SURFACE TEMPERATURE PROFILE UNDER A STATIONARY GAUSSIAN WRITING LASER

Statement

A solid fills the half-space z ≥ 0. A laser beam that stands still deposits the absorbed power P in the surface plane z = 0, with the heat flux into the solid

q(r) = P/(πw²) · exp(−r²/w²).

Here r is the distance from the beam axis and w is the radius at which the intensity has fallen to 1/e of its central value. In the steady state the surface is warmer than the distant solid by

ΔT(r) = P/(2√π k w) · exp(−u) I₀(u), u = r²/(2w²),

where k is the thermal conductivity and I₀ is the modified Bessel function of the first kind and order zero.

Premises: k is isotropic and independent of temperature. No heat crosses the surface apart from q. The rise ΔT tends to zero far from the beam. P is the absorbed power, not the incident power.

The problems below prove the statement, extend it to a layer of finite thickness and to a deposition rate, and apply it to the writing of tungsten on polycrystalline silicon.

Problem 1. Point source on the surface

Show that a heat input Q at one point of an otherwise insulated surface produces the steady rise

ΔT = Q/(2πkR),

where R is the distance from that point.

Solution. In the steady state with constant k, the rise obeys Laplace's equation. The function 1/R satisfies it everywhere except at R = 0, so take ΔT = A/R.

The surface is insulated away from the source, because ∂(1/R)/∂z = −z/R³ vanishes at z = 0.

The radial heat flux is −k d(A/R)/dR = kA/R². Through a hemisphere of area 2πR² it carries the power 2πkA, whatever the radius. Setting this equal to Q gives A = Q/(2πk).

Problem 2. Superposition for the Gaussian flux

Show that the surface rise at position r is

ΔT(r) = 1/(2πk) · ∫ q(r′)/|r − r′| d²r′,

and that no other solution meets the premises. In this problem r and r′ are vectors in the surface plane.

Solution. Laplace's equation is linear, so the contributions of the surface elements q(r′) d²r′ add. At depth z > 0 the sum is

ΔT(r, z) = 1/(2πk) · ∫ q(r′)/R d²r′, R² = |r − r′|² + z².

Its downward heat flux is

−k ∂ΔT/∂z = ∫ q(r′) · z/(2πR³) d²r′.

The weight z/(2πR³) has the integral 1 over the plane, since with s = |r − r′|

∫₀^∞ z s/(s² + z²)^(3/2) ds = [−z/√(s² + z²)]₀^∞ = 1.

The part of the weight outside a circle of radius ε is z/√(ε² + z²), which tends to zero with z. The weight therefore contracts onto s = 0, and the flux at the surface equals q(r).

The sum also vanishes far away. Let D be the distance of the observation point from the beam centre. Sources within D/2 of the centre have R ≥ D/2 and contribute at most P/(πkD). The sources farther out have a flux of at most q(D/2). Those with s < w contribute at most q(D/2)w/k, and the rest contribute at most their total power divided by 2πkw. All three bounds tend to zero as D grows.

For uniqueness, take the difference of two solutions. It is harmonic and has no normal derivative at z = 0, so its even reflection is harmonic in all space. It tends to zero at infinity, and by the maximum principle it is zero everywhere.

Problem 3. Temperature at the beam centre

Show that the flux q carries the total power P and that

ΔT(0) = P/(2√π k w).

Solution. The total power is

∫₀^∞ q(r) 2πr dr = P · [−exp(−r²/w²)]₀^∞ = P.

At the centre |r − r′| = r′, and the area element is 2πr′ dr′. The factor r′ cancels:

ΔT(0) = (1/k) ∫₀^∞ q(r′) dr′ = P/(πkw²) · (√π w/2) = P/(2√π k w).

At fixed absorbed power the central rise is thus proportional to 1/w, not to the central intensity, which is proportional to 1/w².

If the beam is specified by its 1/e² intensity radius W, then W = √2 w, and the same result reads ΔT(0) = P/(√(2π) k W).

Problem 4. The full surface profile

Show that

ΔT(r) = ΔT(0) F(u), F(u) = exp(−u) I₀(u) = (1/π) ∫₀^π exp(−2u sin²φ) dφ, u = r²/(2w²).

Solution. Place the origin of polar coordinates (s, φ) at the observation point, with φ measured from the outward radial direction. A source at (s, φ) lies at the squared distance r² + s² + 2rs cos φ from the beam centre. The area element s ds dφ cancels the factor 1/s of the point source, so

ΔT(r) = P/(2π²kw²) · ∫₀^2π dφ ∫₀^∞ ds exp[−(r² + s² + 2rs cos φ)/w²].

The directions φ and φ + π form one straight line through the observation point. Joining them lets s run from −∞ to ∞ while φ runs from 0 to π. Completing the square,

r² + s² + 2rs cos φ = (s + r cos φ)² + r² sin²φ,

gives for each line

∫₋∞^∞ ds exp[−(r² + s² + 2rs cos φ)/w²] = √π w exp(−r² sin²φ/w²).

Since r²/w² = 2u, this leaves

ΔT(r) = P/(2π^(3/2) k w) · ∫₀^π exp(−2u sin²φ) dφ.

Now 2 sin²φ = 1 − cos 2φ. With the integral representation I₀(u) = (1/π) ∫₀^π exp(u cos θ) dθ and θ = 2φ,

∫₀^π exp(−2u sin²φ) dφ = exp(−u) ∫₀^π exp(u cos 2φ) dφ = π exp(−u) I₀(u).

Insertion yields ΔT(r) = P/(2√π k w) · exp(−u) I₀(u), which is the stated profile.

Problem 5. Shape of the hot spot

Show that F falls steadily from 1 to 0, that F(u) ≥ 1 − u, and that

near the centre: ΔT(r) = ΔT(0) · [1 − r²/(2w²) + 3r⁴/(16w⁴) − …],
far from it: ΔT(r) = P/(2πkr) · [1 + w²/(4r²) + …].

Find the radius at which the rise is half its central value.

Solution. In the integral form of F, the integrand decreases with u for every φ between 0 and π, and it tends to zero there as u grows. So F decreases from F(0) = 1 to 0.

The average of sin²φ over the interval is 1/2. Averaging exp(−y) ≥ 1 − y with y = 2u sin²φ gives F(u) ≥ 1 − u. The average of sin⁴φ is 3/8, so the expansion of the exponential gives

F(u) = 1 − u + 3u²/4 − ….

Substituting u = r²/(2w²) produces the central form.

For large u, the asymptotic expansion I₀(u) = exp(u)/√(2πu) · [1 + 1/(8u) + …] gives F(u) = (2πu)^(−1/2) · [1 + 1/(8u) + …]. With √(2πu) = √π r/w and 1/(8u) = w²/(4r²), the far form follows. Its leading term is the point source of Problem 1 with Q = P.

The condition F(u) = 1/2 has the root u = 0.877, so the half-rise radius is

r = √(2u) w = 1.32 w.

The intensity falls to half at r = √(ln 2) w = 0.833 w. The hot spot is wider than the light spot by the factor 1.59. This factor contains neither P, nor k, nor w.

Problem 6. A layer of finite thickness

A layer of thickness d rests on a heat sink that holds its lower face at the initial temperature. Show that at every surface point its rise lies below the half-space result by an amount v with

0 ≤ v ≤ P/(2πkd),

and that the upper bound is the fraction w/(√π d) of the central half-space rise.

Solution. Let v be the half-space rise minus the layer rise, both taken inside 0 ≤ z ≤ d. Both solutions have the same flux at the top, so v is harmonic and has no normal derivative at z = 0. Its even reflection is harmonic in the slab −d < z < d.

On the faces z = ±d the layer rise is zero, and v equals the half-space rise at depth d. Every source element is at least the distance d away, so this rise lies between 0 and P/(2πkd). Far from the beam v tends to zero. By the maximum principle v stays between these bounds throughout the slab, hence also at z = 0.

Division of the upper bound by ΔT(0) gives

[P/(2πkd)] / [P/(2√π k w)] = w/(√π d).

Problem 7. From temperature to deposition rate

The local deposition rate is G = G₀ exp[−E/(k_B T)], with uniform precursor supply, constant G₀ and activation energy E. The initial temperature is T₀ and the temperature at the beam centre is T_c. Show that the rate falls to half its central value where

T_h = T_c / [1 + (k_B T_c/E) ln 2],

and that for T_h > T₀ the corresponding radius r_h obeys

F(r_h²/(2w²)) = f, f = (T_h − T₀)/(T_c − T₀), r_h ≥ w √[2(1 − f)].

Show also that the central rate responds to the absorbed power with the logarithmic slope

d ln G/d ln P = E(T_c − T₀)/(k_B T_c²).

Solution. Half the central rate means E/(k_B T_h) = E/(k_B T_c) + ln 2. Solving for T_h gives the first formula.

The profile is T(r) = T₀ + (T_c − T₀) F(u). Setting it equal to T_h gives F = f. Because F falls steadily from 1 to 0, there is one root u_h for 0 < f < 1. The inequality F(u) ≥ 1 − u gives u_h ≥ 1 − f, and r_h = w√(2u_h) gives the lower bound on the radius.

At the centre, T_c − T₀ is proportional to P, so dT_c = (T_c − T₀) dP/P. From ln G = ln G₀ − E/(k_B T_c) follows d ln G = E dT_c/(k_B T_c²). Combining the two gives the slope.

Problem 8. Writing tungsten on thick polycrystalline silicon

A tungsten spot is to be written from a precursor gas onto a polycrystalline silicon layer of thickness d = 40000 nm. The layer lies on a heat sink at T₀ = 400 K. The beam has the 1/e radius w = 800 nm, and the centre is to reach T_c = 800 K.

The model uses an assumed layer conductivity k = 30 W/(m K), an assumed absorbed fraction A = 0.6 of the incident light, and an assumed activation energy E = 0.7 eV. It leaves out heat conduction in the deposit and any change of absorption by it, so it describes the start of writing.

Find the laser power, the surface profile, the width of the growing spot, and the effect of the finite layer thickness.

Solution.

Power. The result of Problem 3, solved for P, gives

P = 2√π k w (T_c − T₀) = 0.0340 W absorbed,
P/A = 0.0567 W incident.

Profile. With T(r) = T₀ + (T_c − T₀) exp(−u) I₀(u) and the rate law of Problem 7:

r = 0: T = 800 K, G/G(0) = 1
r = w/2: T = 754 K, G/G(0) = 0.541
r = w: T = 658 K, G/G(0) = 0.112
r = 2w: T = 523 K, G/G(0) = 0.00467
r = 3w: T = 478 K, G/G(0) = 0.00106

These temperatures follow from T₀, T_c and the beam shape. The assumed conductivity enters the power, which is proportional to k at fixed T_c.

Width of the growing spot. The rate is halved at T_h = 749 K, which corresponds to f = 0.872. The equation F(u_h) = f has the root u_h = 0.142, and therefore

r_h = 0.532 w = 426 nm.

The lower bound of Problem 7 is 404 nm. The full width of the growing spot at half its central rate is 852 nm. The full width of the light spot at half intensity is 1330 nm. In this model the temperature profile is wider than the light spot, yet the growing spot is narrower, because the thermally activated rate falls faster than the temperature rise.

The width of the growing spot is compared here with the light spot and the temperature profile, each curve divided by its central value, for w = 800 nm, T₀ = 400 K, T_c = 800 K and E = 0.7 eV. The deposition rate reaches half its central value first, at r = 426 nm, followed by the light intensity at 666 nm and the temperature rise at 1060 nm.

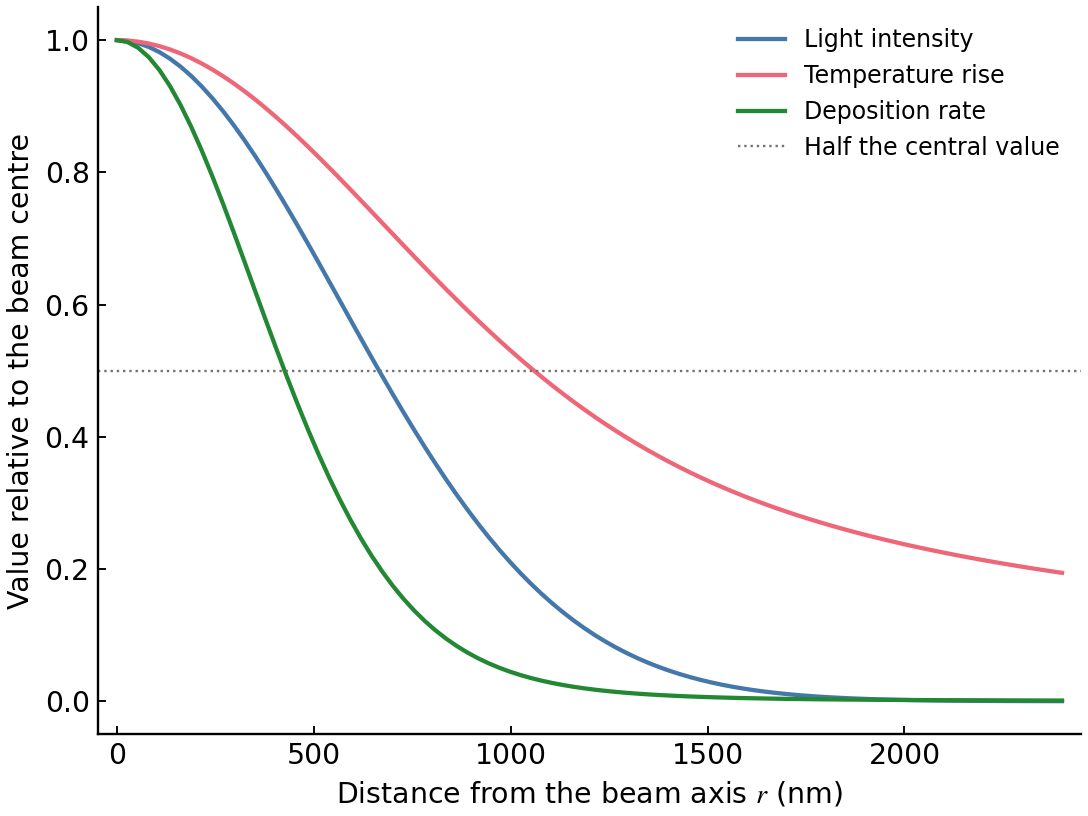

Power control. The logarithmic slope of the central rate is E(T_c − T₀)/(k_B T_c²) = 5.08. To first order, a relative change in absorbed power changes the central rate by this factor times as much.

Layer thickness. By Problem 6 the heat sink lowers every surface temperature by at most

P/(2πkd) = 4.51 K,

which is the fraction 0.0113 of the central rise. At the calculated power the layer centre therefore lies between 795 K and 800 K.